\section*{Rough or smooth: the outermost layer of a crystal at its melting point}

\textbf{Student.} A crystal face stands against its melt at the melting temperature $T_m$. What decides whether the outermost layer is half filled or close to complete?

\textbf{Lecturer.} A competition between the bonds inside that layer and the entropy of arranging its atoms. These are the premises.
\begin{enumerate}
\item One layer of $N$ sites is open. All layers below it are solid and all layers above it are liquid. Each site of the open layer holds one atom, which is either solid or liquid. The coverage $x$ is the fraction of solid atoms.
\item Two neighbouring solid atoms share a bond, which lowers the energy by $\varepsilon>0$. Solid--liquid and liquid--liquid pairs contribute nothing, so energies are counted from the liquid.
\item In the bulk solid an atom has $z$ neighbours: $z_{\rm in}$ in its own layer, $z_d$ below and $z_d$ above. Hence $z=z_{\rm in}+2z_d$. The layer is periodic, so that every site has the full $z_{\rm in}$.
\item A solid atom carries the entropy $s_s$ and a liquid atom the entropy $s_l$, whatever their neighbours are. The entropy of arrangement in the open layer comes on top.
\item The volume per atom is the same in both phases.
\item At a given coverage, all arrangements of the solid atoms have equal weight. This is the mean-field premise.
\end{enumerate}

\textbf{Student.} What stops me from choosing $\varepsilon$ as I like?

\textbf{Lecturer.} The latent heat fixes it. Each bulk atom has $z$ bonds, and each bond belongs to two atoms, so melting costs the energy $z\varepsilon/2$ per atom. At $T_m$ the chemical potentials of the bulk phases are equal. The volumes per atom are equal too, so the pressure terms cancel, and the energy difference equals $T_m$ times the entropy difference. With $L$ as the latent heat per atom,
\begin{equation}
L=\frac{z\varepsilon}{2}=T_m\,(s_l-s_s).
\label{eq:latent}
\end{equation}

\subsection*{The free energy of a partly filled layer}

\textbf{Student.} Then count the bonds. I start from a completely liquid layer and turn $N_s=xN$ of its atoms solid.

\textbf{Lecturer.} Each of them gains $z_d$ bonds to the solid below and none to the liquid above. Inside the layer there are $Nz_{\rm in}/2$ neighbouring pairs. A given pair is solid on both sites in $\binom{N-2}{N_s-2}$ of the $\binom{N}{N_s}$ arrangements, so its probability is
\begin{equation}
\frac{\binom{N-2}{N_s-2}}{\binom{N}{N_s}}=\frac{N_s(N_s-1)}{N(N-1)}\;\longrightarrow\;x^2
\qquad (N\to\infty).
\end{equation}
The mean energy change per site is therefore
\begin{equation}
\frac{\Delta E}{N}=-\varepsilon\left(z_d\,x+\frac{z_{\rm in}}{2}\,x^2\right).
\label{eq:energy}
\end{equation}

\textbf{Student.} The first term rewards every solid atom, even an isolated one. Should the layer not simply fill up?

\textbf{Lecturer.} It would if energy alone counted. Each atom that turns solid also loses the entropy $s_l-s_s=L/T_m$. Against this stands the entropy of arrangement, $k_B\ln\binom{N}{N_s}$. For $0<x<1$ and large $N$, Stirling's formula turns it into $-Nk_B[x\ln x+(1-x)\ln(1-x)]$. Together,
\begin{equation}
\frac{\Delta S}{N}=-\frac{L}{T_m}\,x-k_B\left[x\ln x+(1-x)\ln(1-x)\right].
\label{eq:entropy}
\end{equation}

\textbf{Student.} So now I form $\Delta F=\Delta E-T_m\Delta S$. The entropy loss gives $+Lx$, and by \eqref{eq:latent} that is $\varepsilon(z_{\rm in}/2+z_d)x$.

\textbf{Lecturer.} Put it next to \eqref{eq:energy}, and leave the arrangement term aside for a moment:
\begin{equation}
-\varepsilon z_d x-\frac{\varepsilon z_{\rm in}}{2}x^2+\varepsilon\left(\frac{z_{\rm in}}{2}+z_d\right)x
=\frac{\varepsilon z_{\rm in}}{2}\,x(1-x).
\label{eq:cancel}
\end{equation}
The bonds to the layer below have cancelled. From \eqref{eq:latent}, $\varepsilon=2L/z$, so the prefactor is $L z_{\rm in}/z$. Division by $k_BT_m$ gives the free energy per site in thermal units:
\begin{equation}
f(x)=\frac{\Delta F}{Nk_BT_m}=a\,x(1-x)+x\ln x+(1-x)\ln(1-x),
\qquad a=\frac{L}{k_BT_m}\,\frac{z_{\rm in}}{z}.
\label{eq:f}
\end{equation}

\textbf{Student.} Can I check the cancellation without the algebra?

\textbf{Lecturer.} Fill the layer completely. Each new solid atom then accounts for $z_d+z_{\rm in}/2=z/2$ bonds, which is the bulk number per atom. The interface has moved up by one layer, and at $T_m$ this costs no free energy. Accordingly $f(0)=f(1)=0$, where $x\ln x$ takes its limit zero at $x=0$. Only an incomplete layer has unsatisfied bonds within itself, and $a\,x(1-x)$ is their price.

\textbf{Student.} I distrust premise 6. Bonds favour clusters, and you give a clustered arrangement the same weight as a scattered one.

\textbf{Lecturer.} The Gibbs--Bogoliubov inequality says what this does. For any trial distribution over the arrangements, the mean energy minus temperature times entropy is at least the true free energy of the same model. Equal weights are one such trial distribution. At each fixed coverage our $f$ is thus an upper bound on the free energy per site of the model defined by premises 1 to 5. The bound is reached if all arrangements of a given coverage have the same energy, because equal weights are then the Boltzmann weights. That happens when $z_{\rm in}=0$.

\textbf{Student.} And why may $x$ adjust itself? Nobody adds or removes atoms.

\textbf{Lecturer.} Nobody has to. A site holds one atom in either state, so a change of $x$ leaves the number of atoms and the volume as they were. At fixed temperature, volume and number of atoms, equilibrium minimises the Helmholtz free energy. Within the mean-field description we therefore minimise $f$ over $x$ without a constraint.

\subsection*{Where the minima lie}

\textbf{Lecturer.} First the convention. I call the face rough if $f$ has its single minimum at $x=1/2$, and smooth if $f$ has two minima, one on each side of $x=1/2$. The derivatives are
\begin{equation}
f'(x)=a(1-2x)+\ln\frac{x}{1-x},\qquad
f''(x)=\frac{1}{x(1-x)}-2a.
\label{eq:derivs}
\end{equation}

\textbf{Student.} At $x=1/2$ the slope vanishes and the curvature is $4-2a$. It changes sign at $a=2$. Are we done?

\textbf{Lecturer.} Not yet. The curvature at one point tells you about its neighbourhood. A deeper minimum could sit elsewhere even for $a<2$.

\textbf{Student.} Then exclude it.

\textbf{Lecturer.} Measure the coverage from one half by $m=2x-1$, with $-1<m<1$. Then $x/(1-x)=(1+m)/(1-m)$, and the slope becomes
\begin{equation}
f'=\ln\frac{1+m}{1-m}-a\,m=m\,[\,g(m)-a\,],\qquad
g(m)=\frac{1}{m}\ln\frac{1+m}{1-m},
\label{eq:g}
\end{equation}
with $g(0)=2$ as the limiting value. The logarithm has the convergent series $2(m+m^3/3+m^5/5+\dots)$, so
\begin{equation}
g(m)=2\left(1+\frac{m^2}{3}+\frac{m^4}{5}+\dots\right).
\label{eq:series}
\end{equation}
Every coefficient is positive. As $m$ runs from 0 to 1, $g$ therefore rises strictly from 2, and the logarithm makes it grow without bound. Since $g$ is even, the side $m<0$ is the mirror image.

\textbf{Student.} Let me finish the case $a\le2$. For $m\neq0$ we have $g(m)>2\ge a$, so the bracket in \eqref{eq:g} is positive and $f'$ has the sign of $m$. The free energy falls until $x=1/2$ and rises afterwards.

\textbf{Lecturer.} So half coverage is the single minimum over the whole range of coverages. The borderline $a=2$ is included, although the curvature at $x=1/2$ vanishes there. Now take $a>2$.

\textbf{Student.} Then $g$ starts below $a$ and ends above it. Because it rises strictly, it meets $a$ at one value $m_0$ between 0 and 1.

\textbf{Lecturer.} For $0<m<m_0$ the slope is negative, and for $m>m_0$ it is positive. Hence $m_0$ is a minimum, $-m_0$ is its mirror image, and $x=1/2$ is a local maximum between them. The two coverages are
\begin{equation}
x_\pm=\frac{1\pm m_0}{2},\qquad \ln\frac{1+m_0}{1-m_0}=a\,m_0 .
\label{eq:minima}
\end{equation}
The symmetry $f(x)=f(1-x)$ makes them equally deep. This is the criterion:
\begin{equation}
a\le 2:\ \text{rough},\qquad\qquad a>2:\ \text{smooth}.
\label{eq:criterion}
\end{equation}

The plot below shows the free energy $f(x)$ of \eqref{eq:f} for $a=1$, 2 and 3. For $a=1$ the single minimum lies at half coverage, and at the borderline $a=2$ it is still there, with a flatter bottom. For $a=3$ there are two equally deep minima, with a local maximum at $x=1/2$ between them.

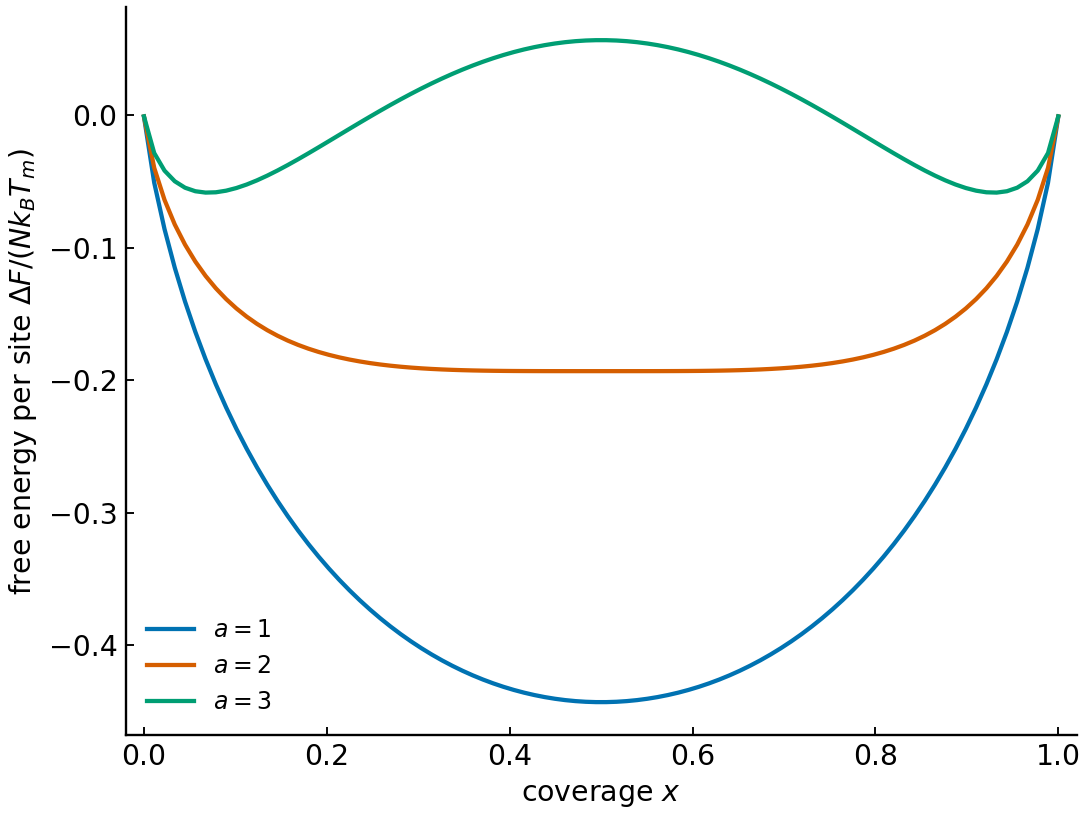

\textbf{Student.} You call the second case smooth. Does that mean nearly empty or nearly full as soon as $a$ exceeds 2?

\textbf{Lecturer.} No. Just above the threshold, keep the first two terms of \eqref{eq:series}. Then $a=2+2m_0^2/3$ to this order, and
\begin{equation}
m_0\simeq\sqrt{\tfrac{3}{2}(a-2)}\qquad (a\to2^+).
\label{eq:near}
\end{equation}
The two states separate continuously from half coverage.

\textbf{Student.} And when do they become nearly empty and nearly full?

\textbf{Lecturer.} For large $a$. Since $g(m_0)=a$ and $g$ is finite at every $m<1$, a growing $a$ drives $m_0$ towards 1. Write $m_0=1-2x_-$ in \eqref{eq:minima} and exponentiate:
\begin{equation}
x_-=(1-x_-)\,e^{-a}\,e^{2a x_-}.
\end{equation}
The same condition also gives $x_-<e^{-a m_0}$. Once $m_0>1/2$, it follows that $a x_-<a\,e^{-a/2}$, which tends to zero. The last exponential and the factor $1-x_-$ then both tend to 1, so
\begin{equation}
x_-\simeq e^{-a},\qquad x_+\simeq 1-e^{-a}\qquad (a\to\infty).
\label{eq:far}
\end{equation}
One state is an almost bare terrace with a few solid atoms on it. The other is an almost complete layer with a few liquid sites in it.

\subsection*{The (100) face with silicon's lattice}

\textbf{Student.} Now silicon, (100) face. What is $z_{\rm in}$?

\textbf{Lecturer.} Silicon is listed with the diamond structure (compiled values, Wing 2021). With cubic lattice parameter $a_c$, the four nearest-neighbour vectors of an atom on one sublattice are
\begin{equation}
\frac{a_c}{4}(1,1,1),\quad \frac{a_c}{4}(1,-1,-1),\quad \frac{a_c}{4}(-1,1,-1),\quad \frac{a_c}{4}(-1,-1,1).
\label{eq:vectors}
\end{equation}
On the other sublattice all signs are reversed. Take the surface normal along the third axis, which is equivalent to the first by cubic symmetry. Each vector then has a nonzero component along the normal.

\textbf{Student.} Two neighbours above, two below, none in the layer. So $z=4$, $z_d=2$ and $z_{\rm in}=0$. That makes $a=0$, whatever the latent heat is!

\textbf{Lecturer.} Yes, and the face is rough in this model. By the earlier argument, the mean-field premise costs nothing here, since every arrangement of a given coverage has the same energy.

\textbf{Student.} A zero that comes from cutting off the bonds after the nearest neighbours does not convince me. Let second neighbours attract each other as well.

\textbf{Lecturer.} Fair. Give nearest neighbours the bond energy $\varepsilon_1>0$ and second neighbours $\varepsilon_2=r\varepsilon_1$ with $r\ge0$, and keep the other premises. The second-neighbour vectors are the differences of two different vectors in \eqref{eq:vectors}. There are 12 of them. Four lie in the layer, four point two layers down into the solid, and four point two layers up into the liquid.

\textbf{Student.} Then the latent heat is half the bond energy around a bulk atom, $L=(4\varepsilon_1+12\varepsilon_2)/2=2\varepsilon_1+6\varepsilon_2$. A solid atom in the open layer gains $2\varepsilon_1+4\varepsilon_2$ from below. The in-layer pairs give $2\varepsilon_2x^2$ per site.

\textbf{Lecturer.} Add the entropy loss $+Lx$ as before:
\begin{equation}
-(2\varepsilon_1+4\varepsilon_2)x-2\varepsilon_2x^2+(2\varepsilon_1+6\varepsilon_2)x=2\varepsilon_2\,x(1-x).
\end{equation}
The free energy keeps the form \eqref{eq:f}, now with
\begin{equation}
a=\frac{2\varepsilon_2}{k_BT_m}=\frac{L}{k_BT_m}\,\frac{r}{1+3r}.
\label{eq:a100}
\end{equation}
The ratio $z_{\rm in}/z$ has become the share of the bond energy that lies in the layer.

\textbf{Student.} So a large enough $r$ makes the face smooth?

\textbf{Lecturer.} Look at the bound. For every $r\ge0$ the fraction $r/(1+3r)$ is below $1/3$, so $a<L/(3k_BT_m)$. If $L/(k_BT_m)\le6$, no second-neighbour attraction of this kind brings $a$ to 2.

\textbf{Student.} Put numbers in.

\textbf{Lecturer.} Take a model crystal with silicon's lattice and three assumed parameters: a melting temperature of 1700 K, a latent heat of 0.5 eV per atom, and a bond ratio $r$ of 0.1. The results belong to this model. First, $L/(k_BT_m)$ is 3.41, which is below 6, so the bound already settles the matter. Equation \eqref{eq:a100} then gives an $a$ of 0.263. The curvature $4-2a$ at half coverage is 3.47, and it is positive.

\textbf{Student.} And how much does the layer gain by being half filled?

\textbf{Lecturer.} From \eqref{eq:f}, $f(1/2)=a/4-\ln2$. Multiplied by $k_BT_m$, this is a free energy change of −91.9 meV per site relative to a complete layer. Without second-neighbour bonds it would be −102 meV. The in-layer bonds take back 9.62 meV of the gain.

\textbf{Student.} How far is this from the threshold?

\textbf{Lecturer.} Set $a=2$ in \eqref{eq:a100} and solve for the latent heat at the same $T_m$ and $r$:
\begin{equation}
L^{*}=2k_BT_m\,\frac{1+3r}{r}.
\end{equation}
This is 3.81 eV per atom, above the assumed 0.5 eV. The (100) layer of the model is rough, with its free-energy minimum at half coverage.